\section*{Correlated recombination of a separated Frenkel pair}

\subsection*{Statement}

A vacancy and a self-interstitial start at separation $r_0$ and recombine when their separation first reaches the contact radius $R<r_0$. Let $D=D_I+D_V$ be the sum of their diffusion coefficients. The probability that the pair has recombined by time $t$ is
\begin{equation}
P(t)=\frac{R}{r_0}\,\mathrm{erfc}\!\left(\frac{r_0-R}{\sqrt{4Dt}}\right),
\label{eq:result}
\end{equation}
where
\begin{equation}
\mathrm{erfc}(z)=\frac{2}{\sqrt{\pi}}\int_z^\infty e^{-y^2}\,dy,
\qquad \mathrm{erf}(z)=1-\mathrm{erfc}(z).
\end{equation}
As $t\to\infty$, the recombined fraction tends to $R/r_0$, and the fraction
\begin{equation}
P_{\mathrm{esc}}=1-\frac{R}{r_0}
\label{eq:escape}
\end{equation}
escapes correlated recombination.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The two defects diffuse independently and isotropically in an unbounded three-dimensional medium. The coefficients are defined by mean square displacements $6D_It$ and $6D_Vt$ for free motion, and they are constant in time.
\item No force acts between the defects for separations larger than $R$.
\item The first contact at separation $R$ annihilates the pair.
\item The pair is isolated: neither defect meets a surface, a trap or a defect of another pair.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: reduction to relative motion.}
Let $p(\mathbf{x}_I,\mathbf{x}_V,t)$ be the joint probability density of the positions of an unrecombined pair. By the first two premises,
\begin{equation}
\frac{\partial p}{\partial t}=D_I\nabla_I^2p+D_V\nabla_V^2p .
\end{equation}
Introduce
\begin{equation}
\mathbf{r}=\mathbf{x}_I-\mathbf{x}_V,\qquad
\mathbf{s}=\frac{D_V\mathbf{x}_I+D_I\mathbf{x}_V}{D}.
\end{equation}
This transformation has unit Jacobian, because for each Cartesian component the determinant is $D_I/D+D_V/D=1$. The chain rule gives
\begin{equation}
\nabla_I=\nabla_r+\frac{D_V}{D}\nabla_s,\qquad
\nabla_V=-\nabla_r+\frac{D_I}{D}\nabla_s .
\end{equation}
When these are squared and weighted by $D_I$ and $D_V$, the mixed terms are $2D_ID_V/D$ and $-2D_ID_V/D$ times $\nabla_r\cdot\nabla_s$. They cancel, and
\begin{equation}
D_I\nabla_I^2+D_V\nabla_V^2=D\nabla_r^2+\frac{D_ID_V}{D}\nabla_s^2 .
\end{equation}
The contact condition involves $\mathbf{r}$ alone. Integration over all $\mathbf{s}$ therefore removes the last term, whose boundary flux vanishes at infinity. The density of the relative coordinate obeys the diffusion equation with coefficient $D$ outside an absorbing sphere of radius $R$.

\paragraph{Step 2: reduction to one dimension.}
Average the relative density over the directions of $\mathbf{r}$ and call the result $f(r,t)$. The angular part of the Laplacian integrates to zero over a sphere, so
\begin{equation}
\frac{\partial f}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\!\left(r^2\frac{\partial f}{\partial r}\right),\qquad r>R,
\label{eq:radial}
\end{equation}
with
\begin{equation}
f(R,t)=0,\qquad f(r,0)=\frac{\delta(r-r_0)}{4\pi r_0^2}.
\end{equation}
The initial density is normalised, since $\int_R^\infty4\pi r^2f(r,0)\,dr=1$. Set $u=rf$. Then $r^2\partial_rf=r\,\partial_ru-u$, whose derivative with respect to $r$ is $r\,\partial_r^2u$. Equation~(\ref{eq:radial}) becomes
\begin{equation}
\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial r^2},\qquad
u(R,t)=0,\qquad u(r,0)=\frac{\delta(r-r_0)}{4\pi r_0}.
\end{equation}

\paragraph{Step 3: solution by an image source.}
The required $u$ is the heat kernel of the half-line $r>R$ with an absorbing end, multiplied by $1/(4\pi r_0)$. Reflection of the source at $r=R$ places an image of opposite sign at $2R-r_0$. Hence
\begin{equation}
u(r,t)=\frac{1}{4\pi r_0\sqrt{4\pi Dt}}
\left[e^{-(r-r_0)^2/(4Dt)}-e^{-(r+r_0-2R)^2/(4Dt)}\right].
\label{eq:u}
\end{equation}
Each term solves the one-dimensional diffusion equation. The two exponentials are equal at $r=R$, so $u$ vanishes there. The image lies outside the region $r>R$, so inside it the initial condition contains the original source alone.

\paragraph{Step 4: recombination rate.}
The probability absorbed per unit time is the inward flux through the contact sphere,
\begin{equation}
J(t)=4\pi R^2D\left.\frac{\partial f}{\partial r}\right|_{r=R}
=4\pi RD\left.\frac{\partial u}{\partial r}\right|_{r=R},
\end{equation}
where $u(R,t)=0$ was used in the second equality. Both exponentials in (\ref{eq:u}) contribute equally to the derivative, and their sum is
\begin{equation}
\left.\frac{\partial u}{\partial r}\right|_{r=R}
=\frac{1}{4\pi r_0\sqrt{4\pi Dt}}\,\frac{r_0-R}{Dt}\,
e^{-(r_0-R)^2/(4Dt)} .
\end{equation}
Consequently,
\begin{equation}
J(t)=\frac{R}{r_0}\,\frac{r_0-R}{\sqrt{4\pi D}\,t^{3/2}}\,
e^{-(r_0-R)^2/(4Dt)} .
\label{eq:rate}
\end{equation}

\paragraph{Step 5: integration over time.}
Since $P(0)=0$, the recombined probability is $P(t)=\int_0^tJ(t')\,dt'$. Substitute
\begin{equation}
y=\frac{r_0-R}{\sqrt{4Dt'}},\qquad
dy=-\frac{r_0-R}{2\sqrt{4D}\,t'^{3/2}}\,dt' .
\end{equation}
Then $J(t')\,dt'=-(R/r_0)(2/\sqrt{\pi})e^{-y^2}dy$. The lower limit $t'=0$ maps to $y=\infty$, and the upper limit maps to
\begin{equation}
z(t)=\frac{r_0-R}{\sqrt{4Dt}} .
\end{equation}
Reversing the limits removes the minus sign:
\begin{equation}
P(t)=\frac{R}{r_0}\frac{2}{\sqrt{\pi}}\int_{z(t)}^\infty e^{-y^2}\,dy
=\frac{R}{r_0}\,\mathrm{erfc}\,z(t),
\end{equation}
which is (\ref{eq:result}). As $t\to\infty$, $z\to0$ and $\mathrm{erfc}\,z\to1$. This gives the limit $R/r_0$ and its complement (\ref{eq:escape}).

\paragraph{Step 6: check by the surviving probability.}
The probability still present can be integrated directly. Put $x=r-R$, $a=r_0-R$ and $G(x)=e^{-x^2/(4Dt)}/\sqrt{4\pi Dt}$. Then
\begin{equation}
S(t)=\int_R^\infty4\pi r^2f\,dr
=\frac{1}{r_0}\int_0^\infty(R+x)\,[G(x-a)-G(x+a)]\,dx .
\end{equation}
In the part proportional to $x$, the substitution $x\to-x$ in the second term extends the first integral to the whole line, and the result is the mean $a$ of the Gaussian $G(x-a)$. The part proportional to $R$ gives $R\,\mathrm{erf}\,z$. Therefore
\begin{equation}
S(t)=\frac{r_0-R+R\,\mathrm{erf}\,z(t)}{r_0}=1-P(t).
\end{equation}
Survival and absorption add to one, so no probability is lost at infinity.

\subsection*{Consequences}

\paragraph{Survival and escape.}
The pairs present at a finite time include some that will recombine later. Their fraction of the initial population is
\begin{equation}
S(t)-P_{\mathrm{esc}}=\frac{R}{r_0}\,\mathrm{erf}\,z(t)
\le\frac{R}{r_0}\,\frac{r_0-R}{\sqrt{\pi Dt}} .
\label{eq:tail}
\end{equation}
The bound follows from $e^{-y^2}\le1$ in the integral for $\mathrm{erf}\,z$. The diffusion coefficient sets the time scale of recombination but does not enter the escape fraction.

\paragraph{Half-time.}
Half of the eventual correlated recombination is complete when $\mathrm{erfc}\,z_h=1/2$, whose root is $z_h=$ 0.4769. Solving $z(t_h)=z_h$ for time gives
\begin{equation}
t_h=\frac{(r_0-R)^2}{4Dz_h^2}.
\label{eq:half}
\end{equation}

\paragraph{Varying temperature.}
Let $D$ depend on time through the temperature, while $R$ stays fixed and the other premises hold. With $\theta=\int_0^tD(t')\,dt'$, the relative diffusion equation becomes $\partial f/\partial\theta=\nabla^2f$. The boundary and initial conditions are unchanged, so (\ref{eq:result}) holds with $Dt$ replaced by $\theta$. If cooling leaves $\theta$ finite, the recombined fraction stays below $R/r_0$.

\subsection*{Numerical illustration: isolated pairs from H implantation in Ge}

Consider a model of isolated Frenkel pairs left by H implantation in Ge, during an isothermal anneal of 10 s. The assumed contact radius is $R=$ 0.5 nm and the assumed initial separation is $r_0=$ 2 nm. The assumed diffusion coefficients at the anneal temperature are $D_I=$ 0.3 nm$^2$/s and $D_V=$ 0.1 nm$^2$/s. Their sum is $D=$ 0.400 nm$^2$/s.

The argument of the complementary error function is
\begin{equation}
z=\frac{r_0-R}{\sqrt{4Dt}}=0.375,
\end{equation}
and the fraction recombined by the end of the anneal is
\begin{equation}
P=\frac{R}{r_0}\,\mathrm{erfc}\,z=0.149.
\end{equation}
The surviving fraction is 0.851. Continued annealing at the same temperature would remove a further 0.101 of the initial pairs, by (\ref{eq:tail}), and leave the escape fraction $1-R/r_0=$ 0.750. The half-time from (\ref{eq:half}) is 6.18 s, which is shorter than the anneal. More than half of the eventual correlated recombination has therefore taken place in this model.

The recombined fraction rises earlier and levels off higher when the pair starts closer together. The curves show $P(t)$ for $r_0=$ 1, 2 and 4 nm, with $R=$ 0.5 nm and $D=$ 0.4 nm$^2$/s held fixed. The horizontal line marks the limit $R/r_0$ for the separation of the example, which the middle curve approaches only slowly.

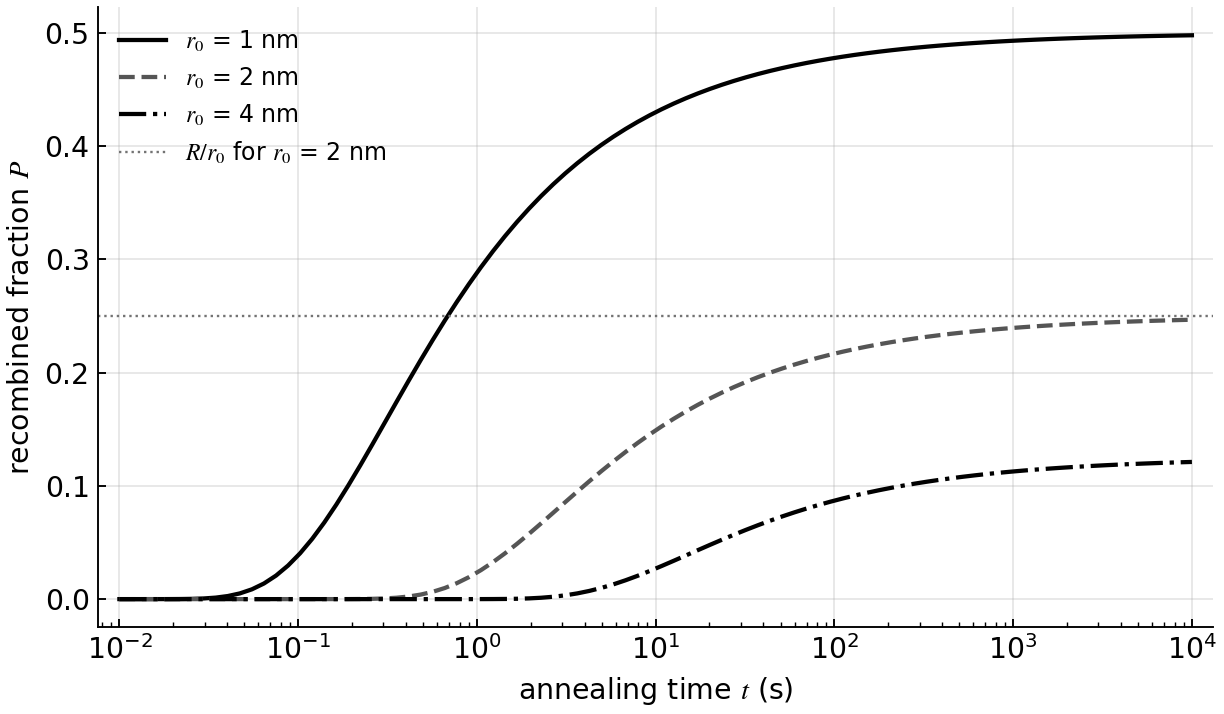

